How many independent angular patterns of degree $l$ can a crystal potential have at an atomic site? Each rotation mixes the $2l+1$ spherical harmonics of that degree through a matrix whose trace is the character $\chi_l$. Averaging these matrices over the whole group keeps only the unchanged patterns, so the average character counts them. Here the sum is built up over the 24 rotations of a cube.

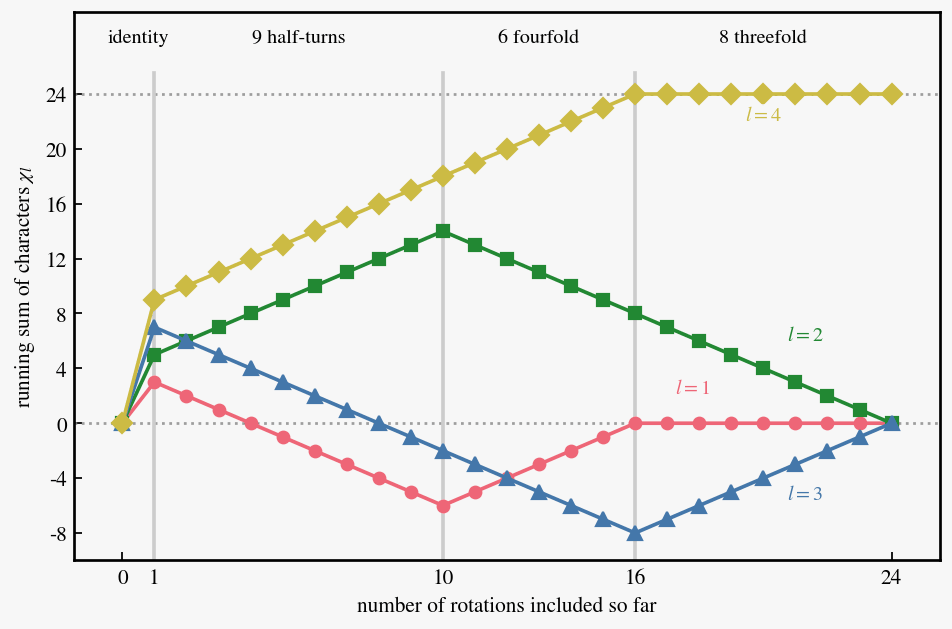

The horizontal axis counts rotations included, and the vertical axis gives the running sum. Grey vertical lines at 1, 10 and 16 separate the identity, nine half-turns, six fourfold and eight threefold rotations. Dotted horizontals mark 0 and 24.

All four curves start at zero and jump to $2l+1$ with the identity. After that, each rotation moves them by one unit or not at all:

- **$l=1$, salmon circles:** down through the half-turns, up to zero through the fourfold rotations, then flat.
- **$l=2$, green squares:** up through the half-turns, then down to zero at the end.
- **$l=3$, blue triangles:** down until 16, then up to zero at the end.
- **$l=4$, yellow diamonds:** up until 16, then flat at 24.

Each slope is a character, and each final height divided by 24 is a count. A site with these rotations therefore allows one $l=4$ pattern and none of degrees 1 to 3, provided the charge density shares the symmetry.

The same curves solve smaller groups. Take the first three half-turns about the cube's $x$, $y$ and $z$ axes. With the identity they form a complete group, so stop at 4 and divide the heights by four. The green curve then gives the number of independent $l=2$ patterns, the kind that produce an electric field gradient at the nucleus.

Now add the eight threefold rotations but no fourfold ones, which makes the 12 rotations of a tetrahedron. Blue gains eight units from its height at 4 and reaches 12: one $l=3$ pattern, $xyz$, is allowed. Green loses eight from its own height there, which settles whether a field gradient survives.